Student: A self-limiting reaction stops when the surface is full, so I can get as close to full coverage as I like by dosing long enough. Why should a higher coverage lower the fraction of the precursor that ends up on the wafer?

Lecturer: Because the wafer and the pump compete for the same molecules, and the wafer competes less strongly as it fills. We can turn that into a formula for one precursor pulse of an atomic layer deposition cycle, starting from five premises.

First, the chamber is well mixed. It has a fixed volume V and temperature T, and the precursor is an ideal gas with a Maxwell velocity distribution and a single number density n(t), the same at the wafer as at the pump port.

Second, precursor enters at a rate Q(t) ≥ 0, in molecules per unit time, and the pump removes Sn molecules per unit time. The pumping speed S is the volume of gas withdrawn from the chamber per unit time. It is positive and keeps the same value during and after the pulse.

Third, the wafer has an exposed area A with σ equivalent sites per unit area, so N = σA sites in all. A site is the capacity to bind one precursor molecule irreversibly, and the coverage θ is the fraction of sites filled. A molecule striking the wafer is bound with probability β(1 − θ), where the initial sticking probability β is a positive constant. Otherwise it returns to the gas. This is first-order site filling.

Fourth, there is no other source or sink. The walls take up nothing, the precursor does not decompose in the gas, and neither carrier gas nor by-products react with it or occupy sites.

Fifth, the pulse starts at t = 0 with n = 0 and θ = 0. The rest of the cycle has restored the sites and cleared the chamber. If each filled site contributes the same amount of film, θ is then the growth per cycle divided by its saturated value.

Student: I object to the first premise. If the wafer consumes precursor, it depletes the gas. Haven't you assumed away the effect you want to describe?

Lecturer: The premise excludes differences of density from place to place. The common density n remains an unknown, and uptake by the wafer lowers it throughout the chamber. To find it we need the uptake rate.

For molecules of mass m, the velocity component w toward the wafer has the distribution √(m/(2πkT)) exp(−mw²/(2kT)), where k is Boltzmann's constant. Multiply by nw and integrate over w from 0 to ∞. The number of molecules arriving per unit area and time is n√(kT/(2πm)), which equals n⟨v⟩/4, with the mean speed ⟨v⟩ = √(8kT/(πm)). Multiplying by the area and by the probability of binding gives the number of sites filled per unit time:

N dθ/dt = C(1 − θ)n, with C = βA⟨v⟩/4.   (1)

The constant C is a volume per unit time, like S. It is the uptake conductance of the empty surface. At coverage θ the wafer acts as a second pump of speed C(1 − θ).

The gas contains Vn molecules. That number rises through the feed and falls through the two sinks:

V dn/dt = Q − Sn − C(1 − θ)n.   (2)

We compare the sinks by the dimensionless ratio

D = C/S = βA⟨v⟩/(4S).   (3)

We also measure the delivered precursor in units of the wafer's capacity. The dose x and the utilisation U are

x = (1/N) ∫₀ᵗ Q dt′,   U = θ/x.   (4)

Since Nθ molecules have been bound out of Nx delivered, U is the fraction of the delivered precursor that has been used.

Student: Then I can finish it myself. Two pumps in parallel share the flow in proportion to their speeds, so U = C/(C + S) = D/(1 + D). Where is the trade-off?

Lecturer: Your ratio uses the speed of the empty wafer, so it describes the start of the filling. Let us follow the sharing as θ grows. For now add a sixth premise, that the gas density is quasi-steady: the storage term V dn/dt is dropped from (2), and the feed is balanced at each instant by the two sinks. Then

n = Q/[S + C(1 − θ)].   (5)

Put this into (1) and divide the numerator and denominator by S:

N dθ/dt = Q u(θ), with u(θ) = D(1 − θ)/[1 + D(1 − θ)].   (6)

Here u is the fraction of the molecules now being delivered that the wafer captures. It starts at your value D/(1 + D) and falls to zero as θ approaches 1.

By (4), N dx/dt = Q. While the feed is on, we can divide this by (6), and both Q and the time drop out:

dx/dθ = 1/u(θ) = 1 + 1/[D(1 − θ)].

Integrate from θ = 0, where x = 0. The first term gives θ. The second gives −ln(1 − θ)/D, because the derivative of −ln(1 − θ) is 1/(1 − θ). So the dose needed to reach coverage θ is x = X(θ), where

X(θ) = θ − ln(1 − θ)/D.   (7)

Dividing the coverage by this dose gives the result:

U = θ/[θ − ln(1 − θ)/D].   (8)

Student: There is a minus sign in the denominator. Doesn't that make the utilisation greater than one?

Lecturer: For 0 < θ < 1 the logarithm is negative, so −ln(1 − θ)/D is positive and U lies between 0 and 1. The two terms of (7) are the two destinations of the precursor: Nθ molecules are on the wafer, and −N ln(1 − θ)/D have gone to the pump.

The derivation also shows how U is related to your sharing ratio. Since X is the integral of 1/u, the quantity 1/U is the average of 1/u over the coverages from 0 to θ. The capture fraction falls throughout that interval, so

u(θ) < U < D/(1 + D).

Student: I don't trust the sixth premise. At constant feed, (5) says that n rises from Q/(S + C) toward Q/S, a factor of 1 + D. It also makes n jump when the valve opens, although you began with n = 0. How can you drop the time derivative of something that changes so much?

Lecturer: We can keep it and see what it contributes. Go back to (1) and (2), with the first five premises and any feed Q(t). Define the exposure

E(t) = ∫₀ᵗ n dt′.

Divide (1) by N(1 − θ) and integrate from 0 to t:

−ln(1 − θ) = CE/N.   (9)

The number of molecules pumped away is the integral of Sn, which is SE because S is constant. The same exposure thus fixes both the coverage and the loss. Eliminating E with (9) gives

SE = −N ln(1 − θ)/D.   (10)

Now integrate (2) from 0 to t. The left side gives Vn, since the chamber started empty. On the right, the feed gives Nx, the pump gives SE, and by (1) the uptake gives Nθ. Therefore

Vn = Nx − SE − Nθ.

Insert (10) and divide by N:

x = X(θ) + Vn/N.   (11)

The storage term has added a single contribution to (7), namely the molecules that are still in the gas and have not yet gone to either destination.

Student: That moves my objection without answering it. How large is Vn/N?

Lecturer: We can bound it. Define the residence time τ = V/S and take a constant feed Q. The density cannot become negative, because at n = 0 equation (2) gives dn/dt ≥ 0. The uptake term in (2) therefore cannot add molecules to the gas, and

dn/dt + n/τ ≤ Q/V.

Multiply by exp(t/τ), so that the left side becomes the derivative of n exp(t/τ), and integrate from n = 0:

n ≤ (Q/S)[1 − exp(−t/τ)] < Q/S.   (12)

Hence Vn < Qτ. The number delivered is Nx = Qt, so the fraction of it still in the gas, f = Vn/(Nx), is less than τ/t. Equation (11) can be written as x(1 − f) = X(θ), and so

θ/x = (1 − f) θ/X(θ), with 0 ≤ f < τ/t.   (13)

While the valve is open, the utilisation lies below the value (8) at the same coverage by a relative amount less than τ/t. That bound holds for any D, however much n changes during the pulse.

Student: Then for a pulse shorter than the residence time your bound says nothing, and I should discard (8).

Lecturer: For such a pulse, do the accounting after the gas has cleared. Let the valve close at time t₁. From then on Q = 0, and (2) becomes

dn/dt = −[S + C(1 − θ)]n/V.   (14)

The decay rate is at least S/V, so n tends to zero. Meanwhile θ keeps rising and is bounded by 1, so it tends to a final value θ∞. The dose x no longer changes. In this limit (11) gives

x = X(θ∞).

Equation (8) therefore holds for the final coverage and the total dose without the quasi-steady premise, for a pulse of any length or shape. The molecules left in the gas at t₁ are divided between wafer and pump by the same rule as those that came before them.

Student: Any shape? Surely a slow trickle wastes less than a burst, because it keeps the density low and the pump carries less away.

Lecturer: The low density slows the wafer by the same factor. The ratio of the pumping rate to the uptake rate is

Sn/[C(1 − θ)n] = 1/[D(1 − θ)],

which contains neither n nor Q. Filling a given small fraction of the sites, at a given coverage, costs the same number of pumped molecules whether it is done quickly or slowly.

Moreover, X has the positive derivative 1/u and runs from 0 to ∞ as θ runs from 0 to 1. Each total dose thus corresponds to one final coverage. A trickle and a burst containing the same number of molecules end at the same θ∞ and have the same utilisation. From here on, θ in (7) and (8) means that final coverage.

Student: You still have to prove that there is a trade-off. Both the numerator and the denominator of (8) grow with θ. Why must their ratio fall?

Lecturer: Multiply both by D/θ:

U = D/[D + g(θ)], with g(θ) = −ln(1 − θ)/θ.   (15)

The power series of the logarithm, which converges for 0 ≤ θ < 1, gives

g(θ) = 1 + θ/2 + θ²/3 + θ³/4 + …

Every coefficient is positive, so g increases with θ, and at fixed D the utilisation decreases. As θ → 0, g → 1 and U tends to your D/(1 + D). As θ → 1, g grows without bound and U tends to zero. No finite dose fills every site.

To see what the last sites cost, write the empty fraction as ε = 1 − θ, so that X = 1 − ε − (ln ε)/D. Reducing the empty fraction from ε to ε/10 requires the extra dose

ΔX = 9ε/10 + (ln 10)/D.   (16)

The first term goes onto the wafer, and it shrinks tenfold with each such step. The second goes to the pump, and it is the same for every step.

Student: But at any coverage I choose, (15) tends to 1 when D becomes large. Doesn't that contradict your limit of zero?

Lecturer: The two limits hold different things fixed. At fixed D, raising θ toward 1 drives U to 0. At fixed θ < 1, raising D drives U to 1. To meet a target for both, solve (15) for D. From UD + Ug = D we get

D = g(θ) U/(1 − U).   (17)

Since U increases with D, this is the smallest D that meets the target. In particular, using half the precursor takes D = g(θ). The condition for high utilisation is thus D ≫ g(θ), which becomes more demanding as the target coverage rises.

Student: What I set at the valve is the dose, though. Can I get the coverage from it directly?

Lecturer: Multiply x = 1 − ε − (ln ε)/D by D and rearrange it as Dε + ln ε = D(1 − x). Take the exponential of both sides and multiply by D:

Dε exp(Dε) = D exp[D(1 − x)].

The principal branch W of the Lambert function is defined for positive z by W(z) exp[W(z)] = z. The left side has this form with W = Dε, so

θ = 1 − W(D exp[D(1 − x)])/D.   (18)

For x = 1, when you deliver one molecule for each site, the fraction W(D)/D of the sites remains empty, and the same fraction of the dose goes to the pump.

Student: Then I will throttle the pump until D is as large as I need. Where would I pay for that?

Lecturer: In the time needed to clear the chamber. After the valve closes, the coverage rises toward θ∞, so the decay rate in (14) falls toward [S + C(1 − θ∞)]/V. The density therefore falls at least as fast as exp[−(t − t₁)/τ∞], and its decay time approaches

τ∞ = V/[S + C(1 − θ∞)].   (19)

Now use S = C/D and take D from (17), with θ again the final coverage:

τ∞ = (V/C)/[(1 − U)/(U g(θ)) + 1 − θ].   (20)

At fixed V, C and θ, raising U reduces the first term in the square bracket and lengthens τ∞. The volume appears in (20) but not in (8). A smaller chamber with the same C and S therefore clears faster at the same coverage and utilisation.

These results rest on the five premises: uniform density, constant pumping speed, irreversible first-order filling with constant β, no other source or sink, and an initially empty surface and chamber. Under them (8) holds once the gas has cleared. During a constant feed it holds in the quasi-steady description, with the error bounded by (13).

Student: Show me what this means for trimethylaluminium on one wafer in a small chamber. Is the loss large enough to matter?

Lecturer: Take one face of a wafer of diameter 300 mm, a temperature of 500 K and a molecular mass of 72.09 amu for Al(CH₃)₃. For the surface, assume σ = 5 sites per nm² and β = 0.01. For the chamber, assume V = 1000 cm³, S = 0.01 m³/s and a constant feed of Q = 5.0 × 10¹⁷ molecules per second while the valve is open. These five values are assumed parameters of a model, and the results belong to that model.

The area is A = 0.0707 m², and the wafer holds N = 3.53 × 10¹⁷ sites. The mean speed is 383 m/s. Equation (1) gives C = 0.0677 m³/s, and (3) gives D = 6.77. The empty wafer captures the fraction D/(1 + D) = 0.871 of the feed. Equations (7) and (8) give, for three target coverages:

θ = 0.9: dose x = 1.24, utilisation U = 0.726
θ = 0.99: dose x = 1.67, utilisation U = 0.593
θ = 0.999: dose x = 2.02, utilisation U = 0.495

Each step down this list sends a further (ln 10)/D = 0.340 wafer capacities to the pump, as (16) requires. Delivering one molecule per site would give, by (18), a coverage of 0.778.

Take the middle target. It requires 5.90 × 10¹⁷ molecules, of which 3.50 × 10¹⁷ are bound and 2.40 × 10¹⁷ are pumped away. At that coverage the capture fraction u has fallen to 0.0634, although the utilisation over the whole pulse is 0.593.

Student: And how much of that depends on the quasi-steady premise?

Lecturer: The valve is open for t₁ = Nx/Q = 1.18 s, and the residence time is τ = 0.100 s. By (13), the fraction of the dose still in the gas when the valve closes is less than 0.0847. By (11) and (12), X at that moment exceeds x − Qτ/N = 1.53, so (18) puts the coverage above 0.976. The remaining gas then brings it to 0.99. That final coverage and its utilisation do not depend on the quasi-steady premise.

Student: Suppose I insist on a utilisation of 0.9 at the same final coverage.

Lecturer: At that coverage g = 4.65, so (17) requires D = 41.9. With the surface unchanged, you must lower the pumping speed from 0.01 m³/s to 0.00162 m³/s. The precursor needed per pulse then falls from 5.90 × 10¹⁷ to 3.89 × 10¹⁷ molecules, while the final decay time of the gas, from (19), rises from 0.0937 s to 0.436 s.

The final empty fraction ε = 1 − θ runs along the logarithmic axis of the plot, which shows the utilisation (8) for the same surface with the original pump, D = 6.77, and with the throttled pump, D = 41.9. At the target coverage θ = 0.99, throttling lifts U from 0.593 to 0.9. Both curves still fall toward the left, where the surface is fuller, so a larger D weakens the trade-off but does not remove it.

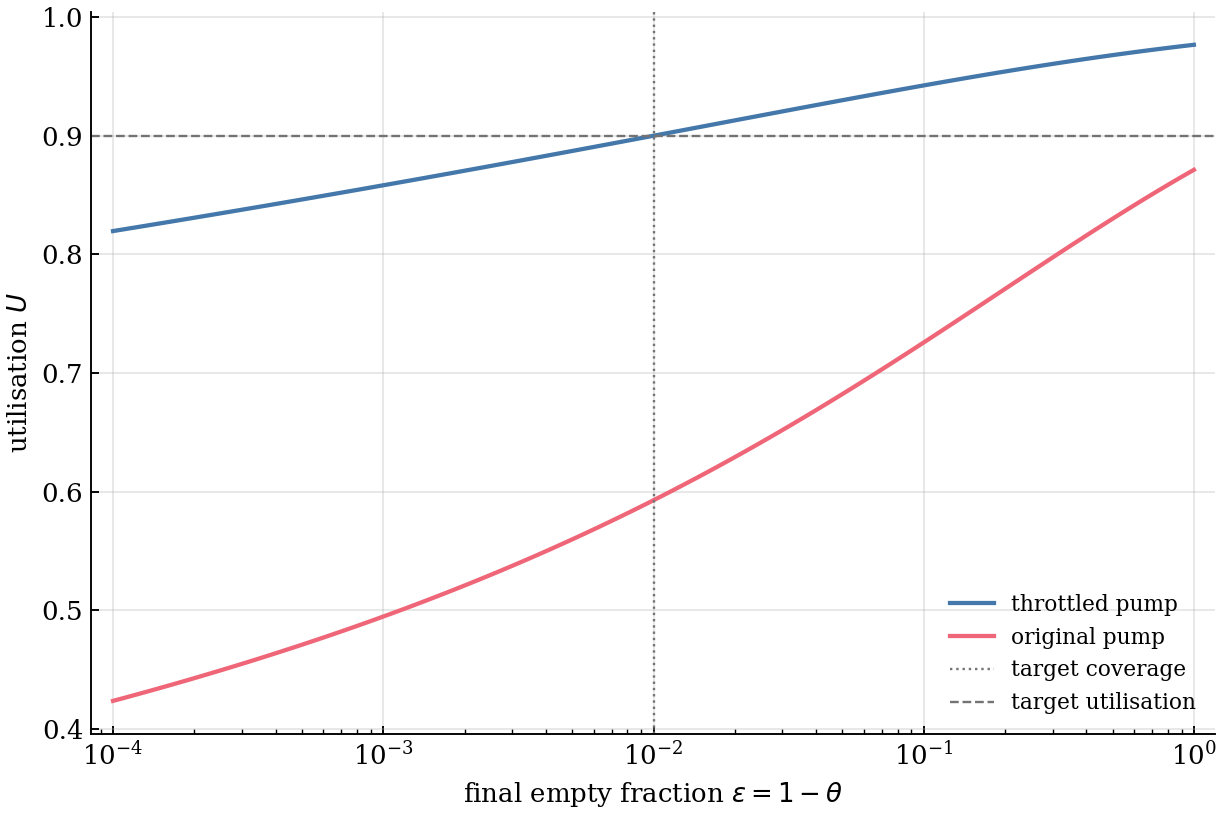

